Distinct categories and intraclass correlation of a composition gauge

STUDENT: An X-ray diffraction tool reports the germanium fraction of SiGe layers. I repeat some scans and get slightly different answers. How do I turn that scatter into a number of distinguishable compositions?

LECTURER: With a model that separates the wafers from the gauge. Write one reading on one wafer as

X = μ + P + G.

Here μ is a constant, P is the departure of the wafer's true composition from the population mean, and G is the gauge error. The premises are:

(a) P and G have mean zero and variances σp² and σg², both positive and finite.
(b) P is uncorrelated with every gauge error.
(c) Gauge errors of different readings are uncorrelated.
(d) For statements about probability, P and all gauge errors are also independent and normal.

STUDENT: Premise (c) worries me. If I scan twice without remounting the wafer, both scans share the same misalignment.

LECTURER: Then they violate (c). Split the gauge error as G = O + E, with O from mounting and alignment and E from the scan itself, uncorrelated with each other. Then σg² = σo² + σe². By convention, each reading here has its own fresh set-up, so both O and E are drawn anew.

STUDENT: What does the intraclass correlation mean in this model?

LECTURER: It is the correlation between two readings on the same randomly chosen wafer. Call them X₁ = μ + P + G₁ and X₂ = μ + P + G₂. The constant drops out of the covariance:

Cov(X₁, X₂) = Var(P) + Cov(P, G₂) + Cov(G₁, P) + Cov(G₁, G₂) = σp².

The last three terms vanish by (b) and (c). Each reading has the variance

σt² = Var(P) + Var(G) + 2 Cov(P, G) = σp² + σg².

Dividing the covariance by the product of the two equal standard deviations gives

ρ = σp²/(σp² + σg²).

So ρ is also the share of the total variance that belongs to the wafers.

STUDENT: And if I skip the remounting after all?

LECTURER: The shared O adds its variance to the covariance, and the correlation becomes (σp² + σo²)/σt². That exceeds ρ by σo²/σt², so the gauge looks better than it is under our convention.

STUDENT: Fine. Now the categories. I have seen the formula √2·σp/σg. The ratio σp/σg makes sense to me, but the √2 looks arbitrary.

LECTURER: It follows once we fix two lengths on the composition axis. Both are conventions, so let me state them openly.

First, the span of the wafers is 6σp, from 3σp below the mean to 3σp above it. Under (d) it holds 99.73 percent of the wafers.

Second, the width w of one category is three standard deviations of the difference between two readings on the same wafer.

STUDENT: Why a difference?

LECTURER: Because telling two wafers apart means comparing two readings, and both carry gauge error. On the same wafer P cancels:

X₁ − X₂ = G₁ − G₂.

By (c) the variances add:

σd² = Var(G₁ − G₂) = σg² + σg² = 2σg².

Hence σd = √2·σg and w = 3σd = 3√2·σg. The number of distinct categories, before rounding, is the span divided by the width:

ndc = 6σp/(3√2·σg) = 2σp/(√2·σg) = √2·σp/σg.

The two readings put √2 in the denominator, and the factor 6/3 = 2 turns it into √2 in the numerator.

STUDENT: You could have chosen two standard deviations of the difference, or four. What does three buy me?

LECTURER: A definite risk of misordering. Take two wafers whose true compositions differ by exactly w, and read each once. The difference, higher wafer minus lower wafer, is normal with mean w = 3σd and standard deviation σd. The order comes out wrong when this difference is negative, which means a deviation of more than three standard deviations to one side. The probability is

½ erfc(3/√2), or 0.135 percent.

Another choice of multiple would give another risk and another prefactor in ndc.

STUDENT: Does that also mean a single reading puts a wafer in its correct category almost every time?

LECTURER: That depends on where the wafer sits. If its true composition is at the centre of a category, the reading stays inside when |G| < w/2 = 3σg/√2. For a normal error this has probability

erf((w/2)/(√2·σg)) = erf(3/2), or 96.6 percent.

If the true composition lies on the edge between two categories, symmetry gives probability ½ that the reading falls below that edge. So ndc counts widths along the span. It does not promise correct sorting of every wafer.

STUDENT: Then I have two summaries, ρ and ndc. Do they carry different information?

LECTURER: No, each determines the other. From the formula for ρ,

1 − ρ = σg²/(σp² + σg²).

Divide ρ by this. The common denominator cancels:

ρ/(1 − ρ) = σp²/σg².

Multiply by 2 and take the positive root, since both standard deviations are positive:

ndc = √2·σp/σg = √(2ρ/(1 − ρ)).

STUDENT: Suppose my acceptance rule asks for at least five categories. What must ρ be?

LECTURER: Let the required number be N > 0. Both sides of ndc ≥ N are positive, so squaring preserves the inequality in both directions:

2ρ/(1 − ρ) ≥ N².

Since σg² > 0, we have 1 − ρ > 0 and may multiply by it:

2ρ ≥ N² − N²ρ
(N² + 2)ρ ≥ N²
ρ ≥ N²/(N² + 2).

Every step can be reversed, so the condition is both necessary and sufficient. For N = 5 it reads

ρ ≥ 25/27, or about 0.926.

STUDENT: But the number of categories gets reported as a whole number. Doesn't rounding move the threshold?

LECTURER: Not if you round down. The integer part of ndc is at least 5 exactly when ndc itself is at least 5. Rounding to the nearest integer would let 4½ pass as 5, and the threshold on ρ would drop.

STUDENT: A ρ of 25/27 sounds very strict. The gauge may take up only 2/27 of the variance.

LECTURER: Variances are squares, so look at the standard deviations too. The condition 1 − ρ ≤ 2/27 is the same as

σg/σt ≤ √(2/27), or about 0.272.

The gauge's standard deviation may reach that fraction of the total standard deviation.

STUDENT: Here is another objection. If I plot the second reading against the first, I get an elongated cloud. Why not use the ratio of its length to its width?

LECTURER: You can, but it is a different number. Rotate the axes by 45 degrees:

S = (X₁ + X₂)/√2 and D = (X₁ − X₂)/√2.

In S the wafer term is 2P/√2 = √2·P, so

Var(S) = 2σp² + σg² and Var(D) = σg².

Their covariance is ½[Var(X₁) − Var(X₂)] = 0, so these are the principal axes of the cloud. The squared ratio of the standard deviations is

r² = (2σp² + σg²)/σg² = 1 + ndc² = (1 + ρ)/(1 − ρ).

The long axis contains gauge error as well as wafer variation. Removing that error from Var(S) leaves 2σp², and the ratio becomes ndc.

STUDENT: So a rule r ≥ 5 would be easier to pass?

LECTURER: Yes. It requires 1 + ρ ≥ 25(1 − ρ), hence ρ ≥ 24/26 = 12/13, or about 0.923. That is below 25/27, so state which ratio you use.

STUDENT: One more doubt, about the diffraction itself. The tool measures a peak angle and converts it to composition. Should I compute ndc from the angles or from the compositions?

LECTURER: Suppose the conversion is linear over the range of your wafers, composition = a + b·angle with b ≠ 0. Then both standard deviations are multiplied by |b|, their ratio is unchanged, and so are ndc and ρ. The constant a changes μ alone. This has a price: a constant offset in composition leaves ndc untouched, so a good ndc says nothing about such a bias.

STUDENT: Let me try it with numbers. What do I need?

LECTURER: Two standard deviations are enough. Consider a model population of SiGe wafers, with composition in atomic percent germanium. Single readings across the wafers have standard deviation σt = 0.40 percentage points. Differences between two readings on the same wafer, with remounting in between, have standard deviation σd = 0.12 percentage points. Treat both as stipulated population values, so that no sampling error enters.

STUDENT: The gauge comes first. From σd = √2·σg I get

σg = σd/√2 = 0.0849 percentage points.

Then I subtract variances, not standard deviations:

σp = √(σt² − σg²) = 0.391 percentage points.

LECTURER: Now the categories.

STUDENT: The span is 6σp = 2.35 percentage points, and one category is 3σd = 0.360 percentage points wide. Their ratio is

ndc = 6.51,

which rounds down to 6 categories. The intraclass correlation is

ρ = σp²/σt² = 0.955,

above the threshold of 0.926. Both forms of the rule are met. So the tool is good?

LECTURER: Good for this population. Suppose the process improves until σp is half as large, while the gauge stays the same. Then ndc halves as well.

STUDENT: That gives ndc = 3.26 and ρ = 0.841. The same tool now fails, because the wafers became more alike!

LECTURER: Yes, since ndc compares the gauge with the wafers it must distinguish. You can recover by averaging m readings per wafer, each with a fresh set-up. By (c) the variance of the averaged gauge error is

m·σg²/m² = σg²/m,

so σg is replaced by σg/√m and ndc is multiplied by √m.

STUDENT: Then I need √m·3.26 ≥ 5, which means m ≥ 2.36. The smallest whole number is three readings. They give ndc = 5.64 and ρ = 0.941, so the averaged measurement passes both forms of the rule again.

One reading per wafer is compared with the mean of two and of three, by plotting ndc before rounding against σp with the gauge held at σg = 0.0849 percentage points. At the original σp of 0.391 percentage points all three lines lie above the required 5, but at the halved value of 0.195 percentage points only the line for three readings does.

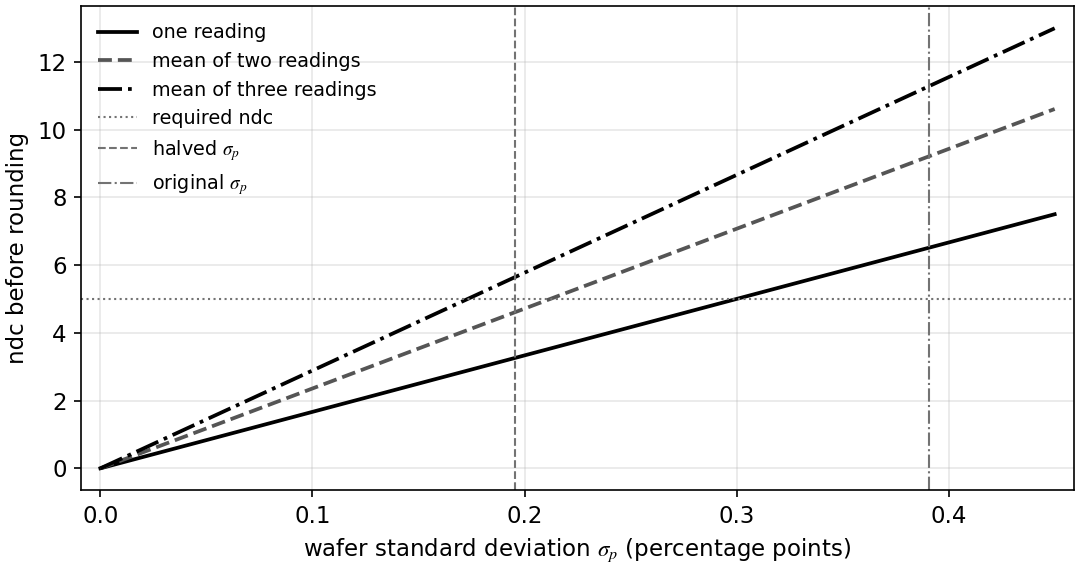

